\section*{Worst temperature of a single-trap row disturbance: what does a slow wordline edge change?}

\textbf{Question.}
I am modelling row disturbance in a DRAM array with one electron trap beside the aggressor wordline. The trap fills while the row is open and empties after it closes, with a thermally activated time constant $\tau$. The electron reaches the victim cell if it is emitted between two times $t_1$ and $t_2$ after row closing, and is lost otherwise. In my case a slow falling edge of the wordline delays $t_1$ to 8 ns.

At which temperature is the disturbance worst, and how wide is the dangerous range? Which dimensionless combinations control the answer, what are its limiting forms, and where does one limit give way to the next? Does the slow edge reduce the disturbance, or does it just move it to another temperature?

\bigskip
\textbf{Answer.}
The disturbance is worst at the temperature where $\tau$ equals the logarithmic mean of $t_1$ and $t_2$. Delaying $t_1$ lowers the yield at every temperature, and it also moves the peak to a lower temperature.

\subsection*{Premises and dimensionless groups}

The results hold under three premises.
\begin{enumerate}
\item Time is counted from the start of the falling edge. In every cycle the trap holds one electron at $t=0$ and captures no other until the row opens again.
\item From $t=0$ on, the trap emits at the constant rate $1/\tau$, where $\tau=\tau_0\exp(E_a/kT)$. Here $k$ is Boltzmann's constant, and $E_a>0$ and $\tau_0>0$ do not depend on the temperature $T$.
\item An electron emitted in the collection interval $t_1<t<t_2$ reaches the victim, and any other does not. The times $0<t_1<t_2$ do not depend on $T$, the interval ends no later than the next opening, and the edge enters through $t_1$ alone.
\end{enumerate}
The trap is still full at time $t$ with probability $e^{-t/\tau}$, so the yield per cycle is
\begin{equation}\label{eq:Y}
Y=\int_{t_1}^{t_2}e^{-t/\tau}\,\frac{dt}{\tau}=e^{-t_1/\tau}-e^{-t_2/\tau}.
\end{equation}
After $N$ cycles the victim has received $NY$ electrons on average. ``Worst'' will mean the largest $Y$, that is, the largest transfer at a fixed number of cycles.

The five quantities $t_1$, $t_2$, $\tau_0$, $E_a$ and $kT$ carry two independent dimensions, time and energy. They form three groups: $t_2/t_1$, $t_1/\tau_0$ and $E_a/kT$. The last two enter \eqref{eq:Y} through a single combination $x$. Define
\begin{equation}
r=\frac{t_2}{t_1},\qquad \lambda=\ln r,\qquad
x=\frac{t_1}{\tau}=\frac{t_1}{\tau_0}e^{-E_a/kT},\qquad
z=\frac{t_2-t_1}{\tau}=(r-1)x .
\end{equation}
Then
\begin{equation}\label{eq:factors}
Y=e^{-x}-e^{-rx}=e^{-x}\left(1-e^{-z}\right).
\end{equation}
The first factor is the probability that the electron is still trapped at $t_1$. The second is the probability that it then leaves before $t_2$.

Multiplying all three times by one factor leaves $Y$ unchanged, and so does multiplying $E_a$ and $T$ by one factor. On a logarithmic $\tau$ axis the height and shape of the curve depend on $r$ alone. To translate times into temperatures, write
\begin{equation}
\Theta(t)=\frac{E_a}{k\ln(t/\tau_0)},\qquad t>\tau_0,
\end{equation}
for the temperature at which $\tau=t$. Longer times correspond to lower temperatures.

\subsection*{The maximum}

The logarithmic slope of \eqref{eq:factors} at fixed $r$ is
\begin{equation}\label{eq:S}
S=\frac{\partial\ln Y}{\partial\ln x}=\frac{z}{e^z-1}-x .
\end{equation}
Since $\ln x$ is linear in $1/kT$ with slope $-E_a$, the apparent activation energy of the disturbance is
\begin{equation}
E_{\rm app}\equiv-\frac{\partial\ln Y}{\partial(1/kT)}=E_aS .
\end{equation}
The function $z/(e^z-1)$ is the reciprocal of $1+z/2+z^2/6+\dots$, a series with positive coefficients, so it decreases with $z$. Hence $S$ falls monotonically from $1$ to $-\infty$ as $x$ grows, and $Y$ has a single maximum. Setting $S=0$ gives $e^z=r$, or $z=\lambda$, and therefore
\begin{equation}\label{eq:peak}
\tau^*=\frac{t_2-t_1}{\ln(t_2/t_1)},\qquad
Y^*=\left(1-\frac1r\right)r^{-1/(r-1)} .
\end{equation}
Because $1/\tau^*$ is the average of $1/t$ over the collection interval, $t_1<\tau^*<t_2$.

As $T$ rises from zero to infinity, $\tau$ falls from infinity to $\tau_0$. The maximum is thus reached at a finite temperature if and only if $\tau^*>\tau_0$, and then
\begin{equation}\label{eq:Tstar}
T^*=\Theta(\tau^*)=\frac{E_a}{k\Lambda},\qquad \Lambda=\ln\frac{\tau^*}{\tau_0}.
\end{equation}
Under this condition the trap parameters and $\tau^*$ together decide where the peak lies, while its height depends on $r$ alone.

\subsection*{Low and high temperature}

\emph{Cold side, $\tau\gg t_2$.} Expanding both exponentials in \eqref{eq:Y}, and using $z/(e^z-1)=1-z/2+O(z^2)$ in \eqref{eq:S}, gives
\begin{equation}\label{eq:cold}
Y\simeq\frac{t_2-t_1}{\tau}\left(1-\frac{t_1+t_2}{2\tau}\right),\qquad
E_{\rm app}\simeq E_a\left(1-\frac{t_1+t_2}{2\tau}\right),
\end{equation}
with relative errors of order $(t_2/\tau)^2$. The leading term is an Arrhenius law with the activation energy of the trap, proportional to the length of the interval. The correction is the probability that the trap has emptied by the middle of the interval, to first order.

\emph{Hot side, $x\gg1$ and $z\gg1$.} This regime exists when $\tau_0$ is much shorter than both $t_1$ and $t_2-t_1$. By \eqref{eq:factors}, $Y\simeq e^{-x}$ with relative correction $-e^{-z}$, and
\begin{equation}\label{eq:hot}
\ln Y\simeq-\frac{t_1}{\tau_0}e^{-E_a/kT}-e^{-z},\qquad
E_{\rm app}\simeq-E_a\left(x-ze^{-z}\right).
\end{equation}
The electron now tends to leave before collection begins. The end time $t_2$ drops out of the leading term, and the apparent activation energy is negative and larger than $E_a$ in magnitude.

\emph{Between the two.} The factors in \eqref{eq:factors} change their behaviour at $z=1$ and at $x=1$, so the crossover temperatures are $\Theta(t_2-t_1)$ and $\Theta(t_1)$. They coincide at $r=2$, and their order decides what lies between them:
\begin{align}
Y&\simeq 1-x-e^{-z}, & t_1&\ll\tau\ll t_2-t_1 &&(r\gg2),\\
Y&\simeq ze^{-x}\left(1-z/2\right), & t_2-t_1&\ll\tau\ll t_1 &&(r-1\ll1).
\end{align}
The first case is a plateau on which nearly every cycle delivers an electron. In the second the yield is already falling with temperature but remains proportional to the length of the interval.

\emph{Saturation, $kT\gg E_a$.} Here $\tau$ approaches $\tau_0$. Let $Y_\infty$ and $S_\infty$ be the values of \eqref{eq:Y} and \eqref{eq:S} at $\tau=\tau_0$. Expanding in $\ln x$ about that point gives
\begin{equation}\label{eq:sat}
\ln Y=\ln Y_\infty-S_\infty\frac{E_a}{kT}+O\!\left[\left(\frac{E_a}{kT}\right)^2\right].
\end{equation}
The yield approaches its limit from above if $\tau_0<\tau^*$, where $S_\infty<0$, and from below if $\tau_0>\tau^*$.

\subsection*{Narrow and wide collection intervals}

Define the window as the range in which $Y\ge Y^*/2$. Its cold and hot boundaries are $x_c<x^*<x_h$, with $x^*=t_1/\tau^*$, and its logarithmic width is $w=\ln(x_h/x_c)$.

\emph{Narrow interval, $\lambda\ll1$.} Written in terms of $\lambda$, equation \eqref{eq:peak} becomes
\begin{align}
\tau^*&=\sqrt{t_1t_2}\,\frac{\sinh(\lambda/2)}{\lambda/2}
=\sqrt{t_1t_2}\left[1+\frac{\lambda^2}{24}+O(\lambda^4)\right],\\
Y^*&=2\sinh\frac\lambda2\,\exp\!\left(-\frac\lambda2\coth\frac\lambda2\right)
=\frac{\lambda}{e}\left[1-\frac{\lambda^2}{24}+O(\lambda^4)\right].\label{eq:Ynarrow}
\end{align}
In the second line the hyperbolic sine contributes $+\lambda^2/24$ and the exponential $-\lambda^2/12$.

For the shape put $y=\sqrt{t_1t_2}/\tau$. The two exponents in \eqref{eq:Y} are then $-ye^{\mp\lambda/2}$, so $Y$ is odd in $\lambda$ at fixed $y$, and
\begin{equation}
Y=\lambda\,ye^{-y}\left[1+\frac{\lambda^2}{24}\left(1-3y+y^2\right)+O(\lambda^4)\right].
\end{equation}
At lowest order the boundaries solve $ye^{-y}=1/(2e)$, whose roots are $y_c$ = 0.232 and $y_h$ = 2.68. Since $\ln y-y$ has the same value at both, the limiting width is $w_0=\ln(y_h/y_c)=y_h-y_c$, which equals 2.45.

At the next order, equating $\ln Y$ to $\ln(Y^*/2)$ shifts each boundary by an amount $\delta\ln y$ that obeys
\begin{equation}
(1-y)\,\delta\ln y=-\frac{\lambda^2}{24}\left(2-3y+y^2\right)=-\frac{\lambda^2}{24}(1-y)(2-y).
\end{equation}
Thus $\delta\ln y=\lambda^2(y-2)/24$. Subtracting the cold shift from the hot one gives
\begin{equation}\label{eq:wnarrow}
w=w_0\left[1+\frac{\lambda^2}{24}+O(\lambda^4)\right].
\end{equation}
As the interval closes, the height vanishes in proportion to $\lambda$ while the width tends to the constant $w_0$. A sharp gate in time does not produce a sharp peak in temperature.

\emph{Wide interval, $r\gg1$.} Expanding \eqref{eq:peak} in $1/r$ gives
\begin{equation}\label{eq:Ywide}
\tau^*=\frac{t_2}{\lambda}\left(1-\frac1r\right),\qquad
Y^*=1-\eta+O\!\left(\frac{\lambda^2}{r^2}\right),\qquad \eta=\frac{1+\lambda}{r}.
\end{equation}
At the hot boundary $e^{-rx}$ is smaller than any power of $1/r$. The condition is $e^{-x_h}\simeq(1-\eta)/2$, so $x_h\simeq\ln2+\eta$. At the cold boundary $\xi=rx_c$ is of order one, and the condition reads $1-\xi/r-e^{-\xi}\simeq(1-\eta)/2$. One iteration from $\xi=\ln2$ gives $\xi\simeq\ln2-\eta+(2\ln2)/r$. With $w=\lambda+\ln(x_h/\xi)$,
\begin{equation}\label{eq:wwide}
w=\lambda+\frac{2\,(1+\lambda-\ln2)}{r\ln2}+O\!\left(\frac{\lambda^2}{r^2}\right).
\end{equation}
To leading order the two boundaries decouple: the hot one lies at $\tau=t_1/\ln2$ and the cold one at $\tau=t_2/\ln2$.

\emph{Crossover.} Take the crossover to be the point where the leading forms meet. For the height, $\lambda/e=1$ gives $r$ = 15.2. For the width, $\lambda=w_0$ gives $r$ = 11.5. Well above these ratios, delaying $t_1$ narrows the window and leaves the height near one. Well below them, it lowers the height and leaves $w$ near $w_0$.

\subsection*{The prefactor and the activation energy}

Let $a=\ln(x^*/x_c)$ and $b=\ln(x_h/x^*)$, so that $w=a+b$. The boundaries lie at $\tau=\tau^*e^{a}$ and $\tau=\tau^*e^{-b}$, and for $\Lambda>b$ their temperatures are
\begin{equation}\label{eq:edges}
T_c=\frac{T^*}{1+a/\Lambda},\qquad T_h=\frac{T^*}{1-b/\Lambda}.
\end{equation}

\emph{Short prefactor, $\Lambda\gg a,b$.} Subtracting and expanding in $1/\Lambda$ gives
\begin{equation}\label{eq:dT}
\Delta T=T_h-T_c=\frac{T^*w}{\Lambda}\left[1+\frac{b-a}{\Lambda}+O(\Lambda^{-2})\right].
\end{equation}
The leading term is $w\,kT^{*2}/E_a$. Of two traps that peak at the same temperature under the same timing, the one with the larger $E_a$ has the narrower window. Multiplying $\tau_0$ by a factor $m$ with $\ln m<\Lambda$ changes $T^*$ to $T^*/(1-\ln m/\Lambda)$, a relative shift of $\ln m/\Lambda$ to first order.

\emph{Long prefactor.} The window opens in two steps as $\tau_0$ grows. At $\Lambda=b$, where $\tau_0=t_1/x_h$, the hot boundary goes to infinity: the peak survives, but the yield no longer falls to half of it on the hot side. At $\Lambda=0$ the peak itself goes to infinity. With $\epsilon=\tau^*/\tau_0-1$ small and positive, $\Lambda=\ln(1+\epsilon)$ and
\begin{equation}
T^*=\frac{E_a}{k}\left[\frac1\epsilon+\frac12+O(\epsilon)\right].
\end{equation}
For $\tau_0\ge\tau^*$ the yield rises monotonically towards $Y_\infty$, and the hottest available temperature is the worst.

\emph{Activation energy.} At fixed times, $T^*$, $T_c$ and $T_h$ are all proportional to $E_a$, so $\Delta T/T^*$ does not depend on it. Crossovers in $E_a$ arise when the temperature is confined to an operating range $T_{\min}\le T\le T_{\max}$. For $\Lambda>0$ the peak lies in that range when
\begin{equation}\label{eq:range}
kT_{\min}\Lambda\le E_a\le kT_{\max}\Lambda .
\end{equation}
Since the maximum is unique, a trap with smaller $E_a$ is worst at $T_{\min}$ and one with larger $E_a$ is worst at $T_{\max}$. The limit of small $E_a$ is described by \eqref{eq:sat}, and that of large $E_a$ by \eqref{eq:cold}.

\subsection*{Moving the edge}

Differentiating \eqref{eq:peak} and \eqref{eq:Tstar} at fixed $t_2$ gives
\begin{equation}\label{eq:shift}
\frac{\partial\ln T^*}{\partial\ln t_1}=-\frac{s}{\Lambda},\qquad
s=\frac{\partial\ln\tau^*}{\partial\ln t_1}=\frac1\lambda-\frac1{r-1}.
\end{equation}
Since $s=(1-x^*)/\lambda$ and $x^*<1$, a later $t_1$ lowers $T^*$. Because $\tau^*$ is homogeneous of degree one in the two times, the corresponding exponent for $t_2$ is $1-s$. For a narrow interval $s\simeq1/2-\lambda/12$, so both ends weigh almost equally. For a wide one $s\simeq1/\lambda-1/r$, and $t_2$ dominates.

As $t_1\to t_2$, the peak temperature falls to $\Theta(t_2)$, which is therefore a lower bound for any delay of the edge. As $t_1\to0$,
\begin{equation}
\Lambda=\ln\frac{t_2}{\tau_0}-\ln\lambda-\frac1r+O(r^{-2}),
\end{equation}
so $T^*$ rises through a double logarithm of $r$, until the peak disappears at $\lambda=(t_2-t_1)/\tau_0$. At $t_1=0$ the yield $1-e^{-t_2/\tau}$ increases with temperature throughout. If instead $t_2\to\infty$ at fixed $t_1$, then $T^*\to0$ while the hot boundary tends to $\tau=t_1/\ln2$.

To compare two edges at the same temperature, let a faster edge start collection at $t_f<t_1$, and put $z_f=(t_2-t_f)/\tau$. Since $Y=e^{-t_2/\tau}(e^z-1)$, the ratio of slow to fast yield is
\begin{equation}\label{eq:rho}
\rho=\frac{e^z-1}{e^{z_f}-1}=e^{-(t_1-t_f)/\tau}\,\frac{1-e^{-z}}{1-e^{-z_f}}<1 .
\end{equation}
Its slope is $\partial\ln\rho/\partial\ln(1/\tau)=\phi(z)-\phi(z_f)$, with $\phi(z)=z/(1-e^{-z})$. The function $\phi$ increases, because $1/\phi=\int_0^1e^{-zu}du$ decreases. With $z<z_f$ the slope is negative, so the slow edge suppresses the yield more strongly the hotter the array is. The limits are
\begin{align}
\rho&\simeq\frac{t_2-t_1}{t_2-t_f}\left(1-\frac{t_1-t_f}{2\tau}\right), & z_f&\ll1,\\
\rho&\simeq e^{-(t_1-t_f)/\tau}\left(1-e^{-z}+e^{-z_f}\right), & z&\gg1 .
\end{align}
In the cold, $\rho$ is the ratio of the interval lengths. In the hot limit it is exponential in the delay. By \eqref{eq:rho}, the suppression exceeds a factor $e$ at all temperatures above $\Theta(t_1-t_f)$.

\subsection*{Numbers for the slow edge}

Take $t_1$ = 8 ns as given. Assume a model trap with $E_a$ = 0.35 eV and $\tau_0$ = 0.1 ps, an assumed end of collection $t_2$ = 30 ns, and an assumed fast edge with $t_f$ = 1 ns for comparison. All the values below belong to this model. They follow from \eqref{eq:peak}, \eqref{eq:Tstar} and \eqref{eq:edges}, with $x_c$ and $x_h$ found as roots of $Y=Y^*/2$ for each edge.

\begin{center}
\begin{tabular}{lcc}
\hline
 & slow edge & fast edge\\
\hline
$r$ & 3.75 & 30\\
$\tau^*$ (ns) & 16.6 & 8.53\\
$Y^*$ & 0.453 & 0.860\\
$w$ & 2.63 & 3.75\\
$\Lambda$ & 12.02 & 11.35\\
$T^*$ (K) & 337.8 & 357.7\\
$T_c$ (K) & 300.0 & 309.4\\
$T_h$ (K) & 372.4 & 433.0\\
$\Delta T$ (K) & 72.4 & 123.6\\
\hline
\end{tabular}
\end{center}

For this $t_2$ the crossovers in height and width lie at start times of 1.98 ns and 2.60 ns. The fast edge is on the wide side of both, and the slow edge is on the narrow side of both. For the slow edge, \eqref{eq:Ynarrow} and \eqref{eq:wnarrow} give $Y^*\simeq$ 0.451 and $w\simeq$ 2.62. For the fast edge, \eqref{eq:Ywide} and \eqref{eq:wwide} give $Y^*\simeq$ 0.853 and $w\simeq$ 3.76. All four are within 1 percent of the tabulated values.

The plot below shows the yield \eqref{eq:Y} against temperature for the slow edge ($t_1$ = 8 ns) and the fast edge ($t_f$ = 1 ns), both with $t_2$ = 30 ns, $E_a$ = 0.35 eV and $\tau_0$ = 0.1 ps. The slow edge moves the peak from 357.7 K to 337.8 K, but its curve lies below that of the fast edge at every temperature. The two curves stay close on the cold side and separate widely on the hot side, where the electron tends to leave before the delayed collection begins.

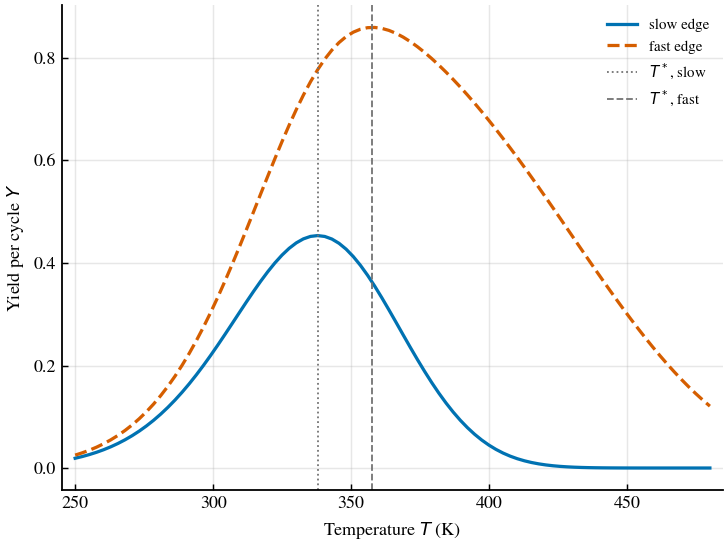

The delay divides the peak yield by 1.90 and lowers $T^*$ by 19.9 K. The hot boundary moves down by 60.6 K and the cold one by 9.4 K, so the window shrinks from the hot side. By \eqref{eq:shift}, further delay lowers $T^*$ at an initial rate of 1.38 K per ns, towards the bound $\Theta(t_2)$ = 322.1 K.

For the slow edge $a$ = 1.52 and $b$ = 1.12, and \eqref{eq:dT} gives $\Delta T\simeq$ 71.5 K, within 2 percent of the tabulated width. The hot boundary would be lost at $\tau_0$ = 5.46 ns. A prefactor 10 times the assumed one would move the peak to 417.9 K.

The crossovers between the temperature regimes are $\Theta(t_2-t_1)$ = 330.2 K and $\Theta(t_1)$ = 359.8 K. Across an operating range from 280 K to 400 K, the slow edge gives:

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $\tau$ (ns) & $Y$ & $E_{\rm app}$ (eV) & $\rho$\\
\hline
280 & 199 & 0.100 & 0.317 & 0.745\\
320 & 32.5 & 0.384 & 0.159 & 0.672\\
360 & 7.94 & 0.342 & −0.288 & 0.398\\
400 & 2.57 & 0.0444 & −1.09 & 0.0656\\
\hline
\end{tabular}
\end{center}

The cold form \eqref{eq:cold} reproduces the first yield, and the leading hot form $e^{-x}$ the last, each within 1 percent. The ratio $\rho$ falls from its cold limit of 0.759 and is below $1/e$ at all temperatures above 364.1 K.

By \eqref{eq:range}, the peak lies inside this operating range for activation energies between 0.290 eV and 0.414 eV, which includes the model trap. Its worst temperature with the slow edge is therefore 337.8 K, where a given number of cycles transfers 10.2 times as many electrons as at 400 K.